# Limits and scaling of the saturation front when BCl₃ converts a WO₃ film

## Model and dimensionless groups

BCl₃, dilute in argon, flows at constant speed $u$ through a channel of height $h$. One wall carries a WO₃ film, thin compared with $h$. The model has these premises:

- The gas is uniform over the height and moves as a plug, without axial diffusion.
- Conversion is irreversible and first order in both gas concentration $c$ and unconverted sites.
- Full conversion consumes $\sigma$ molecules of BCl₃ per unit film area.
- The film starts unconverted, and from $t=0$ the inlet concentration is $c_0$.

With converted fraction $\theta$ and rate constant $k$,

$$\frac{\partial\theta}{\partial t}=kc(1-\theta),\qquad \frac{\partial c}{\partial t}+u\frac{\partial c}{\partial x}=-\frac{\sigma}{h}\frac{\partial\theta}{\partial t}.$$

The six quantities $x,t,u,\sigma/h,k,c_0$ involve three independent dimensions: length, time and number of molecules. Three groups follow:

$$X=\frac{\sigma k x}{hu}=\frac{x}{\ell},\qquad kc_0t,\qquad \beta=\frac{\sigma}{hc_0}.$$

Here $\ell=hu/(\sigma k)$ is the initial depletion length, and $\beta$ compares the capacity of the film with the gas held above it. Counting time from the local arrival of gas gives the exposure

$$T=kc_0\left(t-\frac{x}{u}\right)=kc_0t-\frac{X}{\beta}.$$

With $C=c/c_0$, the equations become

$$\frac{\partial C}{\partial X}=-C(1-\theta),\qquad \frac{\partial\theta}{\partial T}=C(1-\theta),$$

so $\beta$ has dropped out.

## Solution

Since $\partial C/\partial X=\partial(1-\theta)/\partial T$, there is a function $\Phi$ with $C=\partial\Phi/\partial T$ and $1-\theta=\partial\Phi/\partial X$. It obeys $\Phi_{XT}=-\Phi_X\Phi_T$, so $G=e^{\Phi}$ obeys $G_{XT}=0$. Set $\Phi(0,0)=0$. The conditions $C(0,T)=1$ and $\theta(X,0)=0$ then give $G(0,T)=e^T$ and $G(X,0)=e^X$. Hence

$$G=e^T+e^X-1,\qquad C=\frac{e^T}{G},\qquad \theta=\frac{e^T-1}{G}.$$

One combination controls the coverage:

$$\theta=\frac{z}{1+z},\qquad z=(e^T-1)e^{-X}.$$

For $z\ll1$, $\theta\simeq z-z^2$. For $z\gg1$, $1-\theta\simeq z^{-1}-z^{-2}$. The crossover $z=1$ is half coverage.

## Small and large regimes

Expanding at fixed value of the other variable gives the leading terms and their first corrections:

| Regime | Coverage |
|---|---|
| $X\to0$ | $\theta\simeq(1-e^{-T})(1-Xe^{-T})$ |
| $T\to0$ | $\theta\simeq Te^{-X}\left[1+T\left(\tfrac12-e^{-X}\right)\right]$ |
| $X\to\infty$ | $\theta\simeq(e^T-1)e^{-X}\left[1-(e^T-1)e^{-X}\right]$ |
| $T\to\infty$ | $1-\theta\simeq e^{X-T}\left[1-(e^X-1)e^{-T}\right]$ |

**Short film.** For small $X$, $C\simeq1-Xe^{-T}$. Depletion lowers the coverage by the same relative amount, to first order.

**Short exposure.** The gas grows by the factor $1+T(1-e^{-X})$, while the free sites shrink by $1-Te^{-X}$. To first order the rate changes by $1+T(1-2e^{-X})$, and integration over $T$ gives the tabulated correction. Its sign changes at $X=\ln2$: upstream, site loss slows conversion; downstream, recovering gas supply accelerates it.

**Travelling front.** Let $X$ and $T$ both grow at fixed $\xi=T-X$. Writing $f=1/(1+e^{-\xi})$ and expanding in $e^{-X}$,

$$\theta\simeq f-e^{-X}(1-f)^2,\qquad C\simeq f+e^{-X}f(1-f).$$

Gas and coverage approach the same logistic profile. Setting $\xi=0$ gives the front speed in clock time,

$$v_f=\frac{u}{1+\beta}.$$

For $\beta\ll1$, $v_f\simeq u(1-\beta)$, and the front nearly follows the gas. For $\beta\gg1$, $v_f\simeq(u/\beta)(1-1/\beta)$, and site filling sets the pace. The crossover lies at $\beta=1$, or $c_0=\sigma/h$, where $v_f=u/2$.

## Two different front widths

Coverages 9/10 and 1/10 correspond to $z=9$ and $z=1/9$. After an inlet pulse of duration $t_p$, every position has received gas for the same time, so $T=kc_0t_p$ everywhere, because the end of the pulse also travels at $u$. The final profile therefore has the width

$$w_{\rm final}=\ell\ln81=4\ell\ln3,$$

provided that both levels lie on the film.

During the pulse, a snapshot at one clock time compares positions with different $T$, since $\xi=kc_0t-X(1+1/\beta)$. In the travelling regime its width is

$$w_{\rm moving}=4\ell\ln3\,\frac{\beta}{1+\beta}.$$

The moving front is thus narrower than the profile left behind by the pulse.

## Pulse duration and its crossovers

To reach coverage $\theta_*$ at the end of a film of length $L$, set $r=\theta_*/(1-\theta_*)$ and $X_L=L/\ell$. Solving $z=r$ gives

$$kc_0t_p=\ln\left(1+re^{X_L}\right).$$

Its limits are

$$kc_0t_p\simeq-\ln(1-\theta_*)+\theta_*X_L\quad(X_L\to0),$$

$$kc_0t_p\simeq X_L+\ln r+\frac{e^{-X_L}}{r}\quad(X_L\to\infty).$$

The leading short-film constant meets the long-film line $X_L+\ln r$ at $X_L=-\ln\theta_*$. For $\theta_*>1/2$ there is a second crossover, $X_L=\ln r$, where the two terms of that line are equal. In dimensional form they are

$$t_p\simeq\frac{\sigma L}{huc_0}+\frac{\ln r}{kc_0}.$$

The first is a supply time, independent of $k$. The second is a kinetic time, independent of $L$, $h$ and $u$.

The fraction of delivered BCl₃ that is consumed follows from integrating $\theta=1-\partial\Phi/\partial X$ along the film:

$$\eta=\frac{1}{T}\int_0^{X_L}\theta\,dX=\frac{X_L+T-\ln(e^T+e^{X_L}-1)}{T}.$$

It tends to $1-e^{-X_L}$ for short pulses and falls as $X_L/T$ for long ones.

## Numbers for a model WO₃ film

The gas is at 480 K with a BCl₃ partial pressure of 6 Pa. The channel height is 3 mm, the speed 10 m/s and the film length 0.3 m. The model uses an assumed initial reaction probability $s_0=$ 0.01 per wall collision and an assumed capacity $\sigma=$ 10¹⁹ m⁻². The results below are therefore those of the model.

For an ideal gas with a Maxwellian velocity distribution, the wall flux is $c\bar v/4$, with $\bar v=\sqrt{8k_BT_g/(\pi m)}$, gas temperature $T_g$ and molecular mass $m=$ 117.16 amu. Equating the reactive flux $s_0(1-\theta)c\bar v/4$ to $\sigma\,\partial\theta/\partial t$ gives

$$k=\frac{s_0\bar v}{4\sigma},\qquad \ell=\frac{4hu}{s_0\bar v},\qquad c_0=\frac{p_0}{k_BT_g}.$$

Thus $\ell$ does not depend on pressure or site capacity, whereas $1/(kc_0)$ scales as $\sigma/p_0$ at fixed temperature and $s_0$.

| Quantity | Value |
|---|---|
| Depletion length $\ell$ | 40.7 mm |
| Film length in units of $\ell$, $X_L$ | 7.36 |
| Reaction time $1/(kc_0)$ | 15.0 ms |
| Capacity ratio $\beta$ | 3.68 |
| Front speed $v_f$ | 2.14 m/s |
| Moving width | 141 mm |
| Final width | 179 mm |
| BCl₃ pressure at $\beta=1$ | 22.1 Pa |

A pulse of 70 ms gives $T=$ 4.67. Half coverage ends up at $x=\ell\ln(e^T-1)=$ 190 mm. At the end of the local exposure:

| $x$ (m) | $X$ | $\theta$ | $C$ |
|---|---|---|---|
| 0.1 | 2.45 | 0.900 | 0.909 |
| 0.2 | 4.91 | 0.437 | 0.442 |
| 0.3 | 7.36 | 0.0626 | 0.0632 |

For $\theta_*=$ 0.99 at the film end, the required pulse is 179 ms. Its supply term is 110 ms and its kinetic term 68.9 ms; they would be equal for a film 187 mm long. The film in this model lies on the supply side of that crossover. The pulse consumes a fraction 0.615 of the delivered BCl₃.

The plot below shows the required pulse duration against film length for $\theta_*=$ 0.99 at the film end, with the BCl₃ pressure held at 6 Pa, the gas speed at 10 m/s and the other model parameters at the values above. Short films need a nearly constant pulse set by the kinetic term, while for long films the duration approaches the supply term, which is proportional to $L$. Where the two terms are equal, the required pulse is about twice either one.

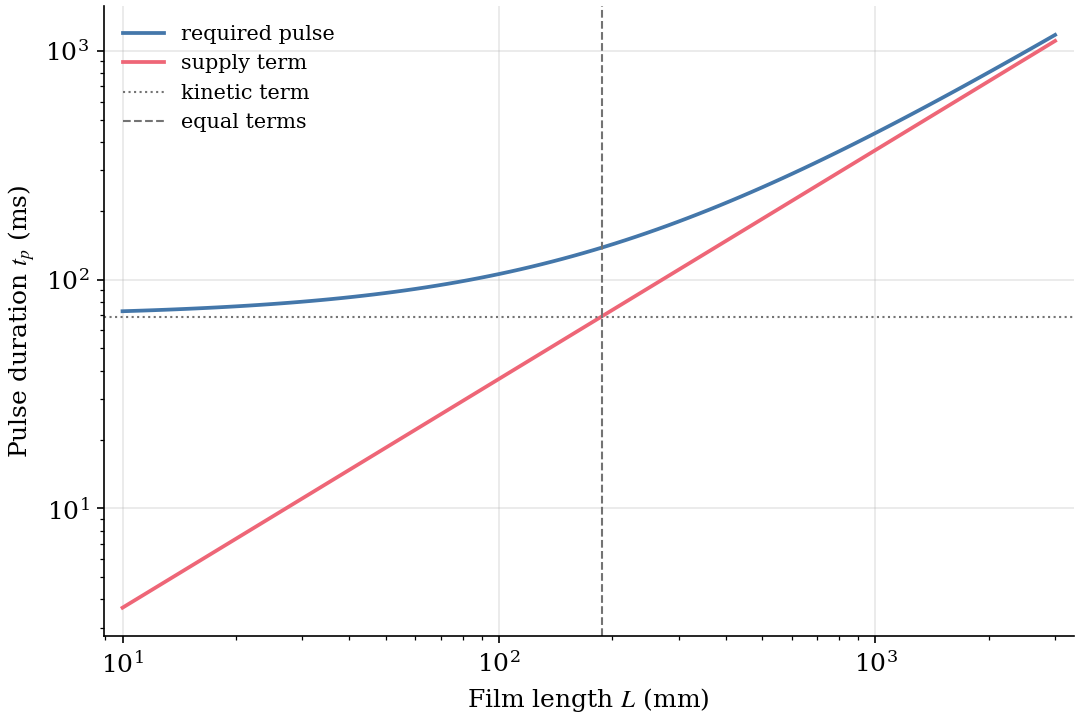

In the long-film form, doubling the BCl₃ pressure at fixed $u$, $T_g$ and $s_0$ halves both terms. Doubling $u$ at fixed pressure halves the supply term and leaves the kinetic term unchanged.